# One starting slope, three kinds of atom

We solved the Thomas-Fermi equation, which treats electrons as a smooth gas without shells, for germanium ($Z=32$). The potential $\phi$ is counted from the value at which an electron at rest has the Fermi energy, the highest that the electrons reach. Near the nucleus $\phi\approx Z/r-v$, so $v$ sets the starting slope of each curve in Figure 1.

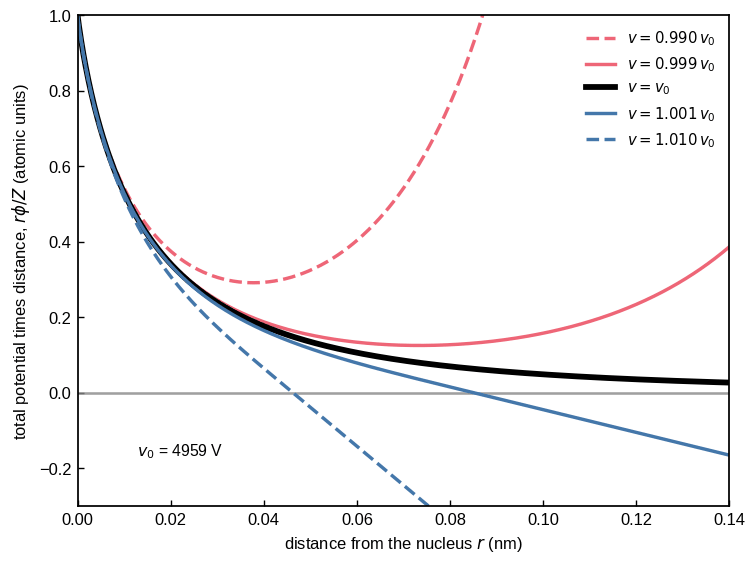

**Figure 1.** Thomas-Fermi solutions for a germanium nucleus with five values of $v$, the constant by which $\phi$ lies below the bare nuclear potential as $r\to0$. Electrons are present only above the grey line, the Fermi level $\phi=0$.

**Reading charge from a tangent.** The field at $r$ is $q/r^2$, where $q$ is the net charge inside that radius. It follows that a tangent to any curve, extended back to $r=0$, meets the vertical axis at $q/Z$. On the black curve this intercept sinks towards zero with distance: the free neutral atom, whose electrons thin out without an edge.

The blue curves cross the grey line, and there the electrons end. Beyond the crossing $q$ is constant and the curve is straight. Negative $\phi$ there means only a potential lower than at the ion's edge. The dashed line falls from 0 at 0.046 nm to −0.3 at 0.075 nm, so its intercept is $0.3\times0.046/0.029\approx0.48$. This is an ion of charge $0.48\times32\approx15$. The solid blue line, with $v$ only 5 V above $v_0$, yields to the same construction: its ion still carries more than half that charge.

The salmon curves never reach the grey line. Instead, each has a point where the tangent passes through the origin, so that $q=0$ and the field vanishes. For the dashed curve this happens near 0.05 nm. Cut off there, the solution describes a neutral atom squeezed into a sphere. A ruler laid from the origin finds the larger sphere of the solid curve.

Near the nucleus all five curves almost coincide. The starting slope must therefore be known very precisely before it can tell a free atom from a highly charged ion or a compressed atom.